# Band origins and constant differences in a Deslandres table

Consider the bands in the emission spectrum of a diatomic molecule in a process plasma that belong to one pair of electronic states. A Deslandres table sorts the wavenumbers of these bands by the vibrational quantum numbers of the two states. The derivation below shows that differences between its rows and columns are vibrational quanta, and that five suitably placed bands fix all constants of the model.

## 1. Premises and conventions

A single prime marks the upper electronic state, a double prime the lower one. All energies are given as wavenumbers: an energy $E$ corresponds to $E/(hc)$. Wavelengths are vacuum wavelengths, so $\lambda = 1/\tilde\nu$.

The derivation rests on four premises.

1. **Separable terms.** Without rotation and fine structure, the term value of a vibronic level is the electronic term at the potential minimum plus a vibrational term $G(v)$, with $v = 0, 1, 2, \dots$
2. **Quadratic vibrational term.** In each state
$$G(v) = \omega_e\left(v+\tfrac12\right) - \omega_e x_e\left(v+\tfrac12\right)^2 .$$
The product $\omega_e x_e$ is treated as one constant, and it is positive.
3. **Ascending levels.** The levels used satisfy $G(v+1) > G(v)$.
4. **Known labels.** Each band carries its correct pair $(v',v'')$.

The *band origin* $\tilde\nu(v',v'')$ is the difference of the two rotationless term values. With $T_e$ as the difference of the two electronic terms at their minima, premise 1 gives

$$\tilde\nu(v',v'') = T_e + G'(v') - G''(v''). \tag{1}$$

The lower term enters with a minus sign because the photon carries away the upper energy less the lower energy.

The table has one row for each $v'$ and one column for each $v''$. Three directions in it have names:

- Along a row, $v'$ is fixed and $v''$ changes. These bands form a $v''$ progression.
- Along a column, $v''$ is fixed and $v'$ changes. These bands form a $v'$ progression.
- Along a diagonal, $v'-v''$ is fixed. These bands form a sequence.

## 2. The vibrational quantum

Define the spacing of neighbouring levels by

$$\Delta G\left(v+\tfrac12\right) \equiv G(v+1)-G(v).$$

The argument $v+\tfrac12$ is a label for the gap between levels $v$ and $v+1$. Inserting premise 2 gives

$$\Delta G\left(v+\tfrac12\right) = \omega_e\left[\left(v+\tfrac32\right)-\left(v+\tfrac12\right)\right] - \omega_e x_e\left[\left(v+\tfrac32\right)^2-\left(v+\tfrac12\right)^2\right].$$

The first bracket is 1. The second is a difference of squares, which factors into the difference times the sum:

$$\left(v+\tfrac32\right)^2-\left(v+\tfrac12\right)^2 = 1\cdot(2v+2) = 2(v+1).$$

Therefore

$$\boxed{\Delta G\left(v+\tfrac12\right) = \omega_e - 2\omega_e x_e\,(v+1)} \tag{2}$$

Premise 3 requires this to be positive, which means $v+1 < \omega_e/(2\omega_e x_e)$ for each gap used.

Subtracting neighbouring quanta removes $\omega_e$:

$$\Delta G\left(v+\tfrac32\right)-\Delta G\left(v+\tfrac12\right) = -2\omega_e x_e\left[(v+2)-(v+1)\right] = -2\omega_e x_e. \tag{3}$$

The quanta thus shrink by the same amount at each step up the ladder.

## 3. Differences between rows and between columns

Take two neighbouring rows and subtract them in the same column. By (1), $T_e$ and $G''(v'')$ occur in both entries and cancel:

$$\tilde\nu(v'+1,v'')-\tilde\nu(v',v'') = G'(v'+1)-G'(v') = \Delta G'\left(v'+\tfrac12\right). \tag{4}$$

The right side does not contain $v''$. The difference between two given rows is therefore the same in every column.

For two neighbouring columns, subtract the entry with the higher $v''$ from the entry with the lower $v''$. Now $T_e$ and $G'(v')$ cancel:

$$\tilde\nu(v',v'')-\tilde\nu(v',v''+1) = G''(v''+1)-G''(v'') = \Delta G''\left(v''+\tfrac12\right). \tag{5}$$

This difference is the same in every row. The order of subtraction makes it positive, since a higher final level leaves less energy for the photon.

The word "constant" has a definite meaning here. For a fixed pair of rows, the difference is constant across the columns. From one pair of neighbouring rows to the next higher pair, the difference changes by $-2\omega_e x_e'$, according to (3). The same holds for pairs of neighbouring columns, with $-2\omega_e x_e''$.

Equations (4) and (5) follow from premise 1 alone. Equation (2) enters when the differences are written in terms of $\omega_e$ and $\omega_e x_e$.

## 4. The rectangle test

The constancy can be put into one quantity for each block of four neighbouring entries:

$$M(v',v'') = \tilde\nu(v'+1,v''+1)-\tilde\nu(v'+1,v'')-\tilde\nu(v',v''+1)+\tilde\nu(v',v'').$$

This is the row difference in column $v''+1$ minus the row difference in column $v''$. By (4) the two are equal, so $M(v',v'')=0$.

The converse also holds. Suppose $M=0$ for every block of a complete table. Then each row difference is independent of the column. Adding the row differences from row 0 up to row $v'$ gives

$$\tilde\nu(v',v'')-\tilde\nu(0,v'') = \tilde\nu(v',0)-\tilde\nu(0,0),$$

and hence

$$\tilde\nu(v',v'') = \tilde\nu(v',0)+\tilde\nu(0,v'')-\tilde\nu(0,0). \tag{6}$$

The right side is a function of $v'$ plus a function of $v''$. A complete table therefore has this additive form if and only if all its blocks give $M=0$.

Two uses follow.

**Filling a gap.** If a band is too weak to be read, (6) supplies its origin from three others. For example, $\tilde\nu(1,1)=\tilde\nu(1,0)+\tilde\nu(0,1)-\tilde\nu(0,0)$.

**Finding a misread band.** Let one entry, with neighbours on all sides, be wrong by $\delta$, while all others obey (1). That entry is a corner of four blocks. It enters $M$ with a plus sign where it is the corner with both lower or both higher quantum numbers, and with a minus sign in the other two. The four values of $M$ are

$$\begin{pmatrix} +\delta & -\delta\\ -\delta & +\delta\end{pmatrix},$$

and the common corner of the four blocks is the wrong entry.

## 5. The origin of the 0–0 band

Set $v'=v''=0$ in (1). The lowest vibrational term of each state is

$$G(0)=\tfrac12\omega_e-\tfrac14\omega_e x_e .$$

Subtracting the lower-state value from the upper-state value gives

$$\boxed{\tilde\nu_{00}=T_e+\tfrac12\left(\omega_e'-\omega_e''\right)-\tfrac14\left(\omega_e x_e'-\omega_e x_e''\right)} \tag{7}$$

The 0–0 band thus differs from $T_e$ by the difference of the two zero-point terms.

Every other entry can be counted from this one. Summing (2) over the first $v$ gaps, and using $1+2+\dots+v=v(v+1)/2$, gives

$$G(v)-G(0)=\sum_{j=0}^{v-1}\left[\omega_e-2\omega_e x_e(j+1)\right]=\omega_e v-\omega_e x_e\,v(v+1).$$

The whole table is therefore

$$\tilde\nu(v',v'')=\tilde\nu_{00}+\omega_e'v'-\omega_e x_e'\,v'(v'+1)-\omega_e''v''+\omega_e x_e''\,v''(v''+1). \tag{8}$$

## 6. Spacing within a sequence

A step along a diagonal raises both quantum numbers by one. Split it into a step between rows and a step between columns:

$$\tilde\nu(v'+1,v''+1)-\tilde\nu(v',v'')=\left[\tilde\nu(v'+1,v''+1)-\tilde\nu(v',v''+1)\right]+\left[\tilde\nu(v',v''+1)-\tilde\nu(v',v'')\right].$$

The first bracket is $\Delta G'(v'+\tfrac12)$ by (4). The second is $-\Delta G''(v''+\tfrac12)$ by (5). Hence

$$\boxed{\tilde\nu(v'+1,v''+1)-\tilde\nu(v',v'')=\Delta G'\left(v'+\tfrac12\right)-\Delta G''\left(v''+\tfrac12\right)} \tag{9}$$

Both quanta are positive by premise 3. The magnitude of their difference is therefore smaller than the larger of the two. Each step along a sequence is thus smaller in magnitude than at least one of the two progression steps, to the next row and to the next column, that start from the same entry.

To see how the spacing changes along a sequence, write $s=v'-v''$ and $n=v''$. Inserting (2) into (9) gives the step from $n$ to $n+1$:

$$D_s(n)=\omega_e'-\omega_e''-2s\,\omega_e x_e'-2\left(\omega_e x_e'-\omega_e x_e''\right)(n+1). \tag{10}$$

The spacing changes by $-2(\omega_e x_e'-\omega_e x_e'')$ from one step to the next. It is uniform along a sequence when the two anharmonic constants are equal.

## 7. From five bands to five constants

The model has five constants: $T_e$, $\omega_e'$, $\omega_e x_e'$, $\omega_e''$ and $\omega_e x_e''$. The first three entries of column 0 and the first three entries of row 0 share the 0–0 band, so together they are five bands. They suffice, as the following steps show.

Column 0 supplies the first two quanta of the upper state:

$$\Delta G'\left(\tfrac12\right)=\tilde\nu_{10}-\tilde\nu_{00},\qquad \Delta G'\left(\tfrac32\right)=\tilde\nu_{20}-\tilde\nu_{10},$$

where $\tilde\nu_{10}$ stands for $\tilde\nu(1,0)$, and so on. According to (2) these equal $\omega_e'-2\omega_e x_e'$ and $\omega_e'-4\omega_e x_e'$. Half their difference is $\omega_e x_e'$. Twice the first minus the second is $\omega_e'$. Thus

$$\omega_e x_e'=\tfrac12\left(2\tilde\nu_{10}-\tilde\nu_{00}-\tilde\nu_{20}\right),\qquad \omega_e'=3\tilde\nu_{10}-2\tilde\nu_{00}-\tilde\nu_{20}. \tag{11}$$

Row 0 supplies $\Delta G''(\tfrac12)=\tilde\nu_{00}-\tilde\nu_{01}$ and $\Delta G''(\tfrac32)=\tilde\nu_{01}-\tilde\nu_{02}$. The same two combinations give

$$\omega_e x_e''=\tfrac12\left(\tilde\nu_{00}-2\tilde\nu_{01}+\tilde\nu_{02}\right),\qquad \omega_e''=2\tilde\nu_{00}-3\tilde\nu_{01}+\tilde\nu_{02}. \tag{12}$$

Finally, solve (7) for $T_e$ and insert (11) and (12). Collecting the coefficient of each band gives

$$T_e=\tfrac18\left[22\,\tilde\nu_{00}-10\left(\tilde\nu_{10}+\tilde\nu_{01}\right)+3\left(\tilde\nu_{20}+\tilde\nu_{02}\right)\right]. \tag{13}$$

**A common offset.** Let a calibration error add the same $\delta$ to all five wavenumbers. In (11) and (12) the coefficients of each formula sum to zero, so the four vibrational constants do not change. In (13) they sum to $(22-20+6)/8=1$, so $T_e$ shifts by $\delta$.

**Independent reading errors.** Let each wavenumber have an independent error with standard deviation $u$. Variances add with the squares of the coefficients. For $\omega_e'$ the sum of squares is $9+4+1=14$, and for $\omega_e x_e'$ it is $(4+1+1)/4=\tfrac32$. The standard deviations are $\sqrt{14}\,u$ and $\sqrt{3/2}\,u$. The lower-state constants have the same values, because the coefficients in (12) have the same magnitudes.

## 8. Why the labels must be known

Suppose the rows are numbered from $r=0$, while the true quantum number is $v'=r+k$ with a fixed integer $k>0$. Expanding the upper vibrational term gives

$$G'(r+k)=\left(\omega_e'-2k\,\omega_e x_e'\right)\left(r+\tfrac12\right)-\omega_e x_e'\left(r+\tfrac12\right)^2+k\,\omega_e'-k^2\omega_e x_e'.$$

This again has the quadratic form of premise 2, plus a constant. The table with shifted labels passes the rectangle test and has the same second differences. Its analysis returns the correct $\omega_e x_e'$, but a value of $\omega_e'$ that is too low by $2k\,\omega_e x_e'$, and a $T_e$ shifted by $k\,\omega_e'-k^2\omega_e x_e'$. Constant differences therefore confirm the additive structure and leave the absolute numbering open. Premise 4 is needed for this reason.

## 9. Why the table is written in wavenumbers

A spectrometer with a wavelength scale yields $\lambda=1/\tilde\nu$. The wavelength difference between two neighbouring rows in one column is

$$\lambda(v',v'')-\lambda(v'+1,v'')=\frac{1}{\tilde\nu(v',v'')}-\frac{1}{\tilde\nu(v'+1,v'')}=\frac{\Delta G'\left(v'+\tfrac12\right)}{\tilde\nu(v',v'')\,\tilde\nu(v'+1,v'')}. \tag{14}$$

The numerator is the same in every column. The denominator falls as $v''$ rises, because both wavenumbers fall by (5). For positive wavenumbers the wavelength difference therefore grows from column to column. Readings have to be converted to wavenumbers before their differences are compared.

## 10. Numerical illustration: a model of the C–B system

Consider a model emitter in a nitrogen plasma, arranged like the second positive system C–B of N₂: C is the upper state and B the lower state. Its five constants are assumed round values, so all results below belong to the model and are not measured properties of N₂.

| Assumed constant | Value in cm⁻¹ |
|---|---:|
| $T_e$ | 30000 |
| $\omega_e'$ (state C) | 2000 |
| $\omega_e x_e'$ (state C) | 30 |
| $\omega_e''$ (state B) | 1700 |
| $\omega_e x_e''$ (state B) | 15 |

**The table.** Equation (7) gives $\tilde\nu_{00}$ = 30146.25 cm⁻¹. Equation (1) gives the band origins, in cm⁻¹:

| | $v''=0$ | $v''=1$ | $v''=2$ |
|---|---:|---:|---:|
| $v'=0$ | 30146.25 | 28476.25 | 26836.25 |
| $v'=1$ | 32086.25 | 30416.25 | 28776.25 |
| $v'=2$ | 33966.25 | 32296.25 | 30656.25 |

**Row differences.** Subtracting neighbouring rows column by column gives, in cm⁻¹:

| | $v''=0$ | $v''=1$ | $v''=2$ |
|---|---:|---:|---:|
| row 1 − row 0 | 1940.00 | 1940.00 | 1940.00 |
| row 2 − row 1 | 1880.00 | 1880.00 | 1880.00 |

Each line is constant, as (4) requires. From the first line to the second the value changes by -60.00 cm⁻¹, which is $-2\omega_e x_e'$.

**Column differences.** Column 0 minus column 1 is 1670.00 cm⁻¹ in every row, and column 1 minus column 2 is 1640.00 cm⁻¹. These are the first two quanta of state B.

**The sequence $v'=v''$.** The step from 0–0 to 1–1 is 270.00 cm⁻¹, and the step from 1–1 to 2–2 is 240.00 cm⁻¹. Both agree with (9), and both are smaller than the quanta from which they are formed.

**Back to the constants.** Inserting the five bands of row 0 and column 0 into (11) to (13) returns $\omega_e'$ = 2000.00 cm⁻¹, $\omega_e x_e'$ = 30.00 cm⁻¹, $\omega_e''$ = 1700.00 cm⁻¹, $\omega_e x_e''$ = 15.00 cm⁻¹ and $T_e$ = 30000.00 cm⁻¹. These are the values from which the table was built.

**On the wavelength scale.** The 0–0 band lies at 331.72 nm. The wavelength difference between rows 0 and 1 is 20.06 nm in column 0, 22.40 nm in column 1 and 25.12 nm in column 2. It grows as (14) predicts, while the corresponding wavenumber difference stays at 1940.00 cm⁻¹.

The wavelength curve climbs steadily with $v''$, while the wavenumber curve stays level. Both show the difference between rows 0 and 1 divided by its value in column 0, with the five constants held at their assumed values. Only integer $v''$ correspond to bands; the lines between them guide the eye.

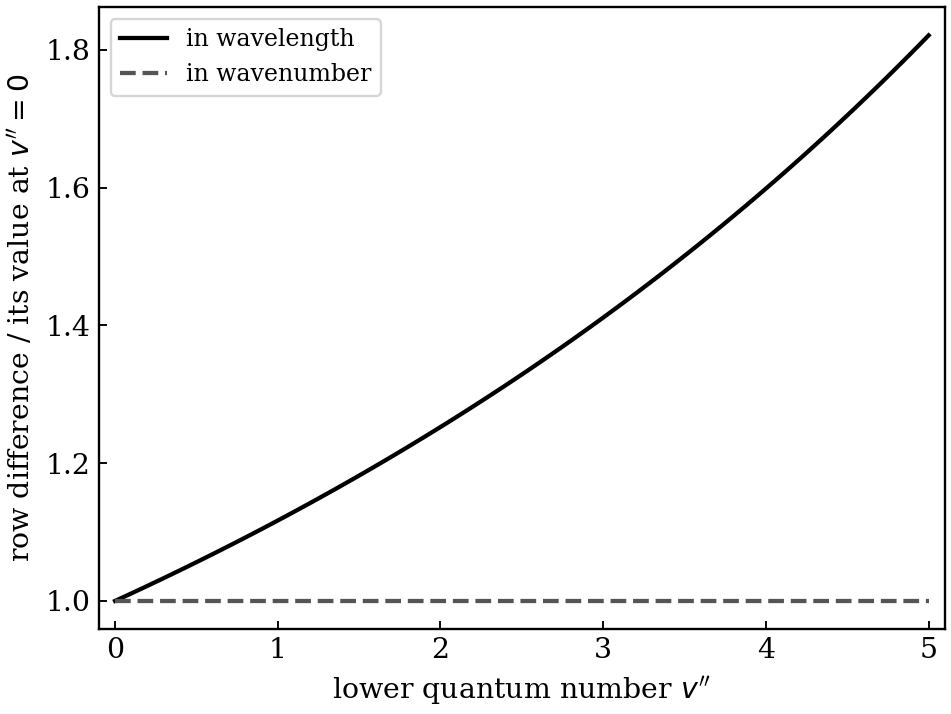

